Student: In a sparse silicon array, shuttling the spins adds 0.001 to the physical error probability p. If I change the transport error, the length of the computation, the gates or the threshold, which way do the surface-code distance and the spin count move, and by how much?

Lecturer: Fix the model first. A patch of odd distance d holds one logical qubit, and we take its error probability per round to be

P_L = A (p/p_th)^((d+1)/2), with p = p_g + p_s.

Here p_g covers gates and readout, and p_s covers transport. We assume that both kinds of error count alike, and that the prefactor A and the threshold p_th are independent of d and p. The assumed values are A = 0.1, p_th = 0.01 and p_g = 0.001, so our results belong to this model.

The computation runs Q = 100 logical qubits for 5 × 10⁹ rounds, which makes K = 5 × 10¹¹ logical-qubit rounds. The expected number of logical errors is K P_L, and it bounds the probability of at least one error from above. We require K P_L ≤ ε, with a budget ε = 0.01.

Student: That is a condition on errors. How does it count spins?

Lecturer: Take logarithms, with L = ln(AK/ε) and G = ln(p_th/p). For AK > ε and p < p_th both are positive, and the budget reads G(d+1)/2 ≥ L. So we need the smallest odd d with

d ≥ x, where x = 2 ln(AK/ε)/ln(p_th/p) − 1 = 2L/G − 1.

A rotated patch has d² data qubits, (d−1)² interior checks and 2(d−1) boundary checks, hence d² − 1 checks in all. With one ancilla per check and one spin per qubit, it holds

N = 2d² − 1 spins.

We count the spins in the patches and no others. Our starting point has p = 0.002, L = 29.24, G = 1.609 and x = 35.3. Thus d = 37 and N = 2737, and the Q patches hold 2.74 × 10⁵ spins. Each change will start from this point.

Student: Then lengthen the routes until the transport error doubles. Shouldn't the spin count double too?

Lecturer: Reason before you calculate. Let primes mark the changed values. Since x + 1 = 2L/G,

(x′ + 1)/(x + 1) = L′G/(LG′).

A larger A or K, or a smaller ε, raises L. A larger p or a smaller p_th lowers G. Each of these raises x, so d and N rise or stay put. That settles the sign. For the size, drop the rounding and the −1 in both x and N. Then N is proportional to (L/G)², and our estimate of N′/N is

r = [L′G/(LG′)]².

Transport is half of p, so doubling it multiplies p by 3/2 and subtracts ln(3/2) from G. The estimate is r = 1.79. The full calculation gives x′ = 47.6, d′ = 49 and N′ = 4801. The count grows by a factor of 1.75, less than a doubling.

Student: Why pay even that? If p has risen by just one half, can't I keep the old patch?

Lecturer: At fixed d, the change multiplies P_L by (3/2)^((d+1)/2) = 2220. The expected number of logical errors goes from 0.0026 to 5.8, which breaks the budget.

Student: And if I could remove transport altogether?

Lecturer: Then p halves and G gains ln 2, so the patch should shrink, with r = 0.489. The calculation gives x′ = 24.4, d′ = 25 and N′ = 1249, a ratio of 0.456. Read in reverse, the original transport error costs a factor of 2.19 in spins.

Student: The distances 25, 37 and 49 are equally spaced, and so are the transport errors. Why not extend the straight line and forget the logarithms?

Lecturer: Differentiate, using ∂G/∂p = −1/p:

∂x/∂p = 2L/(pG²), ∂²x/∂p² = 2L(2 − G)/(p²G³).

The curvature changes sign at G = 2, that is, at p = 0.00135, which lies between your first and last points. Above that value the slope keeps growing, and x diverges as p approaches p_th. At eight times the original transport error your line gives a distance of 121. The formula gives d′ = 555 and N′ = 6.16 × 10⁵. Once p_s reaches p_th − p_g = 0.009, we have P_L = A at every distance, and since AK > ε no patch meets the budget.

Student: Restore the transport and run ten times as many rounds. With ten times as many chances to fail, isn't that worse than doubling one error source?

Lecturer: The factor of ten enters through L, which gains ln 10. So x rises by 2 ln 10/G = 2.86, whatever K was before. That shift lies between 2 and 4, so the odd integer d must rise by 2 or by 4. The estimate is r = 1.16. The calculation gives x′ = 38.2, d′ = 39 and N′ = 3041, a ratio of 1.11. A tenfold tighter budget or a tenfold larger A has the same effect, because L depends on the combination AK/ε.

To compare the two sensitivities, write

∂x/∂(ln K) = 2/G, ∂x/∂(ln p) = 2L/G².

A small fractional change in p therefore moves x by L/G = 18.2 times as much as the same fractional change in K. To match the doubled transport error, with its reduced value G′, you would need L′/G = L/G′. That means multiplying K by exp[L(G/G′ − 1)] = 1.9 × 10⁴.

Student: Then I would rather improve the gates. Can't better gates make up for the shuttling?

Lecturer: Halve p_g. Then p falls by one quarter, G gains ln(4/3), and we predict a smaller patch, with r = 0.720. The calculation gives x′ = 29.8, d′ = 31 and N′ = 1921, a ratio of 0.702. Halving p_s would do the same, since the two terms start equal and enter through their sum. But even with p_g = 0 you are left with p = p_s. At this transport error, no improvement of the gates brings N below 1249.

Student: All of this rests on an assumed threshold. What if it is 0.008 instead?

Lecturer: The threshold enters through p/p_th, so this acts like multiplying p by 1.25. Hence G falls and the patch should grow, with r = 1.35. The calculation gives x′ = 41.2, d′ = 43 and N′ = 3697, a ratio of 1.35. That costs more spins than the tenfold longer computation.

How do these changes compare at other transport errors? The plot shows N against p_s on a logarithmic scale, first with p_g = 0.001, p_th = 0.01, K = 5 × 10¹¹, A = 0.1 and ε = 0.01, then with ten times the rounds, with p_g halved, or with p_th = 0.008, one change at a time. Every curve climbs in steps because d is an odd integer, and the longer run costs a modest factor throughout, while the factor paid for the lower threshold tends to grow with the transport error.

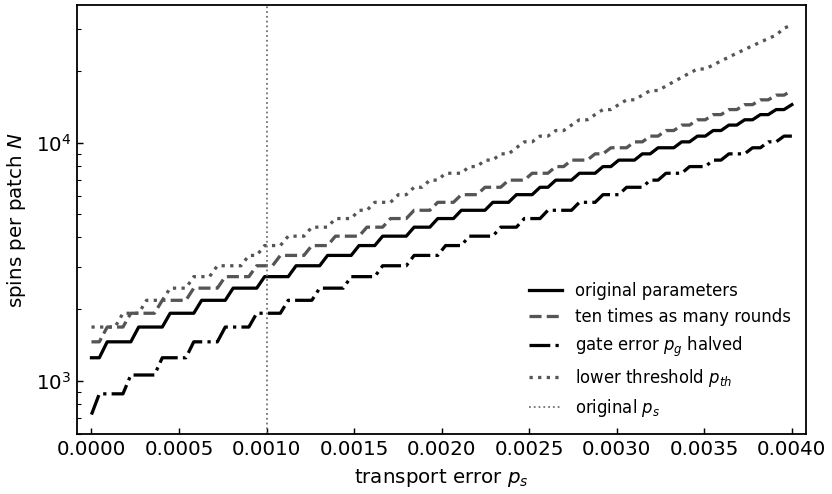

Student: Your estimate r is smooth, but d is an integer. Does a slight change in transport cost anything at all?

Lecturer: It may cost nothing. A distance d ≥ 3 remains the answer while d − 2 < x ≤ d. Solving for p gives

p_th exp[−2L/(d−1)] < p ≤ p_th exp[−2L/(d+1)].

For our starting patch, p_s can lie between 9.70 × 10⁻⁴ and 0.001146 with no change in N. The room above the original transport error is 14.6 per cent. Crossing the upper edge raises d by 2 and adds 2(d+2)² − 2d² = 8(d+1) = 304 spins to each patch at once.

Student: You also held K fixed while changing the distance. Suppose the computation has a fixed number of logical steps, each lasting d rounds. Doesn't a larger patch then lengthen the run and demand a larger patch again?

Lecturer: Under that premise K′ = K d′/d, so the feedback does push x upward. Test it on the doubled transport error. At d′ = 49, L gains ln(d′/d), and x′ gains 2 ln(d′/d)/G′ = 0.47. It reaches 48.0, which is still below d′, so this distance meets the budget.

No smaller distance does. Raising any odd distance d′ by 2 now multiplies the expected number of errors by (1 + 2/d′)p′/p_th, which is at most 3p′/p_th = 0.90. The expected number thus falls at every step. The distance 47 already failed with the original K, and it fails with the longer run too, as do all distances below it. With the feedback included, doubling the transport error still takes the patch from 2737 to 4801 spins.